# Antimony in silicon during dry oxidation at 1100 °C: how large can the interstitial share be?

## Problem

A buried antimony layer in silicon broadens less during dry oxidation at 1100 °C than during an inert anneal of the same temperature and duration. The retardation is to be turned into an upper bound on the share of antimony diffusion that runs through self-interstitials.

**Readings.** Two wafers with identical antimony layers are annealed for 3600 s each, one in inert gas and one in dry oxygen. Two further wafers carry a layer of a model tracer at the same depth and pass through the same two anneals. The table lists the standard deviation $\sigma$ of each depth profile. All widths are invented readings for this problem.

| Layer | before annealing, $\sigma_0$ | after inert anneal, $\sigma_{\rm in}$ | after oxidation, $\sigma_{\rm ox}$ |
|---|---|---|---|
| antimony | 30 nm | 84 nm | 68 nm |
| model tracer | 30 nm | 150 nm | 210 nm |

Each antimony width is uncertain by at most ±1 nm. The tracer is assumed to diffuse through self-interstitials alone.

**Premises.**

1. Antimony moves as a pair with a self-interstitial (I) or with a vacancy (V). Each kind of pair is in local equilibrium with substitutional antimony and the free defects. The pairs hold so small a share of the antimony that the substitutional density is set equal to the total density $C$.
2. The doping is so far below the intrinsic carrier density that the Fermi level is the intrinsic one in both anneals and no built-in field acts.
3. Recombination and generation of I and V balance locally at every moment.
4. The defect densities are uniform across each layer but may vary in time. Inert annealing keeps them at their equilibrium values $C_I^*$ and $C_V^*$. Oxidation injects interstitials, so that $s(t)=C_I/C_I^*>1$.
5. Each layer is buried so deep that its profile vanishes at the surface and far below the layer. Depth $x$ is measured in the silicon lattice.

**Convention.** $D^*$ is the antimony diffusivity at equilibrium defect densities, and $f_I$ is the fraction of $D^*$ carried by interstitial pairs, with $0\le f_I\le 1$. Angle brackets denote the time average over the anneal.

**Tasks.**

(a) Express $D/D^*$ through $f_I$ and $s$.

(b) Find $D^*$ and the observed ratio $r=\langle D\rangle/D^*$ for antimony.

(c) Derive the smallest possible value of $D/D^*$ at given $f_I$. Deduce the upper bound on $f_I$ that follows from $r$ alone, and evaluate it with and without the reading error.

(d) Use the tracer to sharpen the bound.

(e) Take $s$ as constant during oxidation. Find $f_I$, the two contributions to the diffusivity, and the supersaturations at which $D$ is smallest and at which it returns to $D^*$.

(f) Let the supersaturation decay instead as $s=1+A\,e^{-\kappa t/t_a}$, where $t_a$ is the duration of the anneal and the decay parameter is assumed to be $\kappa=$ 2. Find $f_I$ again.

## Solution

### (a) Diffusivity under local recombination equilibrium

Pair equilibrium gives the pair densities

$$C_{AI}=K_I\,C\,C_I,\qquad C_{AV}=K_V\,C\,C_V .$$

The constants $K_I$ and $K_V$ are the same in both anneals, because temperature and Fermi level are the same. With pair diffusivities $d_I$ and $d_V$, the antimony flux is

$$J=-d_I\frac{\partial C_{AI}}{\partial x}-d_V\frac{\partial C_{AV}}{\partial x}
=-\left(d_IK_IC_I+d_VK_VC_V\right)\frac{\partial C}{\partial x}.$$

The second form uses the uniformity of $C_I$ and $C_V$ across the layer. The bracket is the diffusivity $D$. At equilibrium defect densities it becomes

$$D^*=d_IK_IC_I^*+d_VK_VC_V^*,\qquad f_I=\frac{d_IK_IC_I^*}{D^*}.$$

Dividing $D$ by $D^*$ gives

$$\frac{D}{D^*}=f_I\frac{C_I}{C_I^*}+(1-f_I)\frac{C_V}{C_V^*}.$$

Recombination proceeds at the rate $k\,C_IC_V$ and pair generation at a rate $g$ that depends on temperature. Their balance at equilibrium fixes $g=k\,C_I^*C_V^*$. Their local balance during oxidation then requires

$$C_IC_V=C_I^*C_V^*\quad\Longrightarrow\quad \frac{C_V}{C_V^*}=\frac1s .$$

Hence

$$\boxed{\frac{D}{D^*}=f_I\,s+\frac{1-f_I}{s}}$$

At $s=1$ the right-hand side equals 1, as the definition of $D^*$ demands.

### (b) From widths to diffusivities

The layer obeys $\partial C/\partial t=D(t)\,\partial^2C/\partial x^2$. Let $Q=\int C\,dx$ be the dose and $m$ the mean depth. Both are constant in time, since the profile vanishes at both ends. The variance changes at the rate

$$\frac{d\sigma^2}{dt}=\frac{D}{Q}\int (x-m)^2\,\frac{\partial^2C}{\partial x^2}\,dx=\frac{D}{Q}\int 2\,C\,dx=2D,$$

after two integrations by parts. Integration over the anneal gives

$$\sigma^2(t_a)-\sigma_0^2=2\,\langle D\rangle\,t_a .$$

This holds for any initial profile shape and any time dependence of $D$.

For the inert anneal $\langle D\rangle=D^*$, so

$$D^*=\frac{\sigma_{\rm in}^2-\sigma_0^2}{2t_a}
=\frac{(84\ \text{nm})^2-(30\ \text{nm})^2}{2\times 3600\ \text{s}} .$$

The result is $D^*=$ 8.55 × 10⁻¹⁵ cm²/s.

The duration cancels from the ratio of the two anneals:

$$r=\frac{\sigma_{\rm ox}^2-\sigma_0^2}{\sigma_{\rm in}^2-\sigma_0^2}
=\frac{(68\ \text{nm})^2-(30\ \text{nm})^2}{(84\ \text{nm})^2-(30\ \text{nm})^2}=0.605.$$

The antimony is retarded: $r<1$.

### (c) The minimum and the bound on $f_I$

**Minimum at given $f_I$.** Completing the square gives

$$f_Is+\frac{1-f_I}{s}=2\sqrt{f_I(1-f_I)}+\left(\sqrt{f_Is}-\sqrt{\frac{1-f_I}{s}}\right)^2 .$$

The last term is never negative. Therefore

$$\frac{D}{D^*}\ge 2\sqrt{f_I(1-f_I)} .$$

For $0<f_I<1$ equality is reached at $s=\sqrt{(1-f_I)/f_I}$, where the square vanishes. Interstitial and vacancy pairs then contribute equally.

**Time average.** The reading $r$ is an average over an oxidation in which $s$ may change:

$$r=f_I\langle s\rangle+(1-f_I)\left\langle\frac1s\right\rangle .$$

Write $S=\langle s\rangle$. The Cauchy–Schwarz inequality, applied to $\sqrt s$ and $1/\sqrt s$, gives $\langle s\rangle\langle 1/s\rangle\ge1$, so that $\langle 1/s\rangle\ge 1/S$. It follows that

$$r\ge f_IS+\frac{1-f_I}{S}\ge2\sqrt{f_I(1-f_I)} .$$

The averaged ratio obeys the same lower limit as the instantaneous one.

**Solving for $f_I$.** Squaring and using $4f_I(1-f_I)=1-(1-2f_I)^2$ gives

$$(1-2f_I)^2\ge1-r^2 .$$

This inequality admits two ranges, one at small $f_I$ and one at large $f_I$. The sign of $S-1$ decides between them. The identity

$$f_IS+\frac{1-f_I}{S}-1=\frac{(S-1)\left[f_IS-(1-f_I)\right]}{S}$$

has a negative left-hand side, because the first two terms sum to at most $r<1$. With $S>1$ the square bracket must be negative, hence

$$f_I<\frac{1}{1+S}<\frac12 .$$

So $1-2f_I$ is positive, and the root of the inequality is

$$\boxed{f_I\le\frac{1-\sqrt{1-r^2}}{2}}$$

**Evaluation.** With $r=$ 0.605,

$$f_I\le\frac{1-\sqrt{1-(0.605)^2}}{2}=0.102.$$

**The bound can be reached.** Let $q=\sqrt{1-r^2}$, $f_I=(1-q)/2$ and a constant $s=(1+q)/r$. Since $(1-q)(1+q)=r^2$,

$$f_Is=\frac{(1-q)(1+q)}{2r}=\frac r2,\qquad \frac{1-f_I}{s}=\frac{1+q}{2}\cdot\frac{r}{1+q}=\frac r2 .$$

The sum is $r$. The required supersaturation is $s=$ 2.97. Without further information on $s$, no smaller upper bound can be derived from $r$.

**Reading error.** The bound rises with $r$, since its derivative is $r/(2\sqrt{1-r^2})>0$. The ratio $r$ rises with $\sigma_{\rm ox}$ and falls with $\sigma_{\rm in}$. Its dependence on the initial width follows from

$$\frac{\partial r}{\partial(\sigma_0^2)}=\frac{\sigma_{\rm ox}^2-\sigma_{\rm in}^2}{(\sigma_{\rm in}^2-\sigma_0^2)^2}<0 .$$

The least favourable combination therefore has $\sigma_{\rm ox}$ raised by 1 nm and the other two widths lowered by 1 nm. It gives $r=$ 0.648 and

$$f_I\le 0.119.$$

This value covers every combination of widths within the stated errors.

### (d) A sharper bound from the tracer

For the tracer the interstitial fraction is assumed to be 1, so its diffusivity ratio is $s$ at every moment. The width formula of part (b) gives the mean supersaturation:

$$S=\frac{(210\ \text{nm})^2-(30\ \text{nm})^2}{(150\ \text{nm})^2-(30\ \text{nm})^2}=2.$$

The first inequality for $r$ in part (c) can be written as

$$r-\frac1S\ge f_I\left(S-\frac1S\right).$$

Two consequences follow. Since $f_I\ge0$ and $S>1$, the mean supersaturation must satisfy $S\ge1/r=$ 1.65, and the tracer reading meets this condition. Division by the positive bracket gives

$$\boxed{f_I\le\frac{rS-1}{S^2-1}}$$

With the central readings,

$$f_I\le\frac{0.605\times 2-1}{(2)^2-1}=0.0700.$$

This lies below the bound 0.102 from $r$ alone. The price is the assumption about the tracer.

### (e) Constant supersaturation

If $s$ is constant, then $\langle1/s\rangle=1/S$, and the inequality of part (d) becomes an equality:

$$f_I=\frac{rS-1}{S^2-1}=0.0700.$$

The vacancy density during oxidation is $C_V/C_V^*=1/S=$ 0.500. The two contributions to the antimony diffusivity are as follows.

| Contribution | expression, inert | inert, cm²/s | expression, oxidation | oxidation, cm²/s |
|---|---|---|---|---|
| interstitial pairs | $f_ID^*$ | 5.98 × 10⁻¹⁶ | $f_ISD^*$ | 1.20 × 10⁻¹⁵ |
| vacancy pairs | $(1-f_I)D^*$ | 7.95 × 10⁻¹⁵ | $(1-f_I)D^*/S$ | 3.98 × 10⁻¹⁵ |
| sum | $D^*$ | 8.55 × 10⁻¹⁵ | $rD^*$ | 5.17 × 10⁻¹⁵ |

Oxidation raises the interstitial contribution and lowers the vacancy contribution. The loss exceeds the gain, which is the retardation.

For this $f_I$ the diffusivity is smallest at

$$s_m=\sqrt{\frac{1-f_I}{f_I}}=3.65,$$

where

$$\frac{D}{D^*}=2\sqrt{f_I(1-f_I)}=0.510.$$

The factorised identity of part (c), with $s$ in place of $S$, shows that $D=D^*$ at $s=1$ and again at

$$s_r=\frac{1-f_I}{f_I}=s_m^2=13.3.$$

Between these two values antimony is retarded, and above $s_r$ it is enhanced. The tracer value $S=$ 2 lies below $s_m$. A moderate increase of the supersaturation, up to $s_m$, would therefore deepen the retardation, while an increase beyond $s_m$ would begin to undo it.

The supersaturation $s$ is varied in the figure at fixed $f_I=$ 0.0700, and the curves show $D/D^*$ with its two contributions. The interstitial and vacancy contributions cross at $s_m$, where their sum is smallest, and the sum is back at its starting value of 1 at $s_r$. The tracer value $S$ lies on the falling branch, where vacancy pairs still carry most of the diffusion.

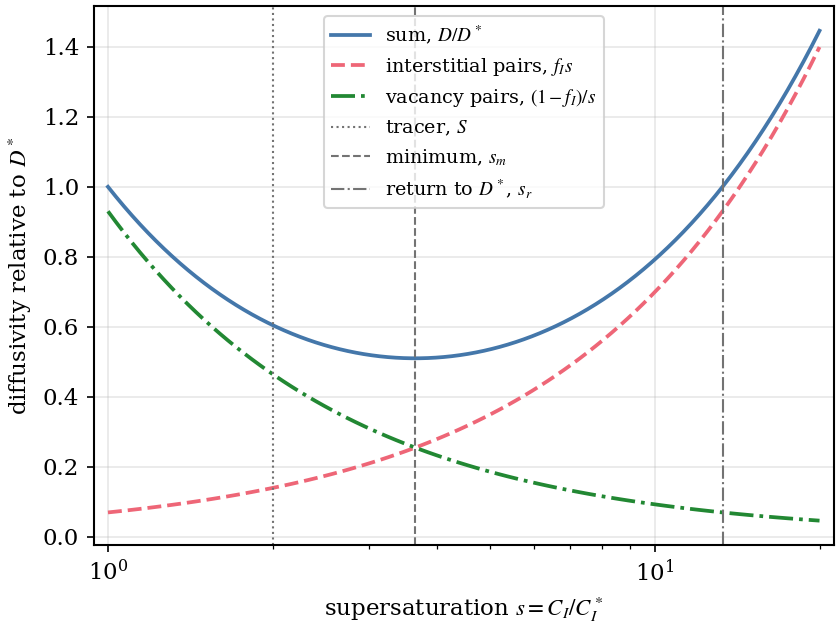

### (f) Decaying supersaturation

Let $u=t/t_a$, so that $s=1+A\,e^{-\kappa u}$ with $0\le u\le1$. The mean supersaturation fixes the amplitude:

$$S=1+\frac{A\left(1-e^{-\kappa}\right)}{\kappa}\quad\Longrightarrow\quad A=\frac{\kappa(S-1)}{1-e^{-\kappa}}=2.31.$$

The mean vacancy ratio is

$$W=\left\langle\frac1s\right\rangle=\int_0^1\frac{e^{\kappa u}}{e^{\kappa u}+A}\,du=\frac1\kappa\ln\frac{e^{\kappa}+A}{1+A}=0.537.$$

It exceeds $1/S=$ 0.500, as the Cauchy–Schwarz inequality requires. Solving $r=f_IS+(1-f_I)W$ for the interstitial fraction gives

$$f_I=\frac{r-W}{S-W}=\frac{0.605-0.537}{2-0.537}=0.0463.$$

The derivative of this expression with respect to $W$ is $(r-S)/(S-W)^2$, which is negative because $r<1<S$. At fixed $r$ and $S$, any variation of $s$ in time raises $W$ above $1/S$ and so lowers the inferred $f_I$. The constant-$s$ value of part (e) is the largest one compatible with the two readings.

### Answers

| Information used | result for antimony |
|---|---|
| $r$ alone, central readings | $f_I\le$ 0.102 |
| $r$ alone, least favourable readings | $f_I\le$ 0.119 |
| $r$ and tracer, any $s(t)>1$ | $f_I\le$ 0.0700 |
| $r$ and tracer, constant $s$ | $f_I=$ 0.0700 |
| $r$ and tracer, assumed exponential decay | $f_I=$ 0.0463 |

The first two rows rest on the invented antimony widths and premises 1 to 5. The last three rest in addition on the assumed tracer mechanism, and the last one also on the assumed $\kappa$.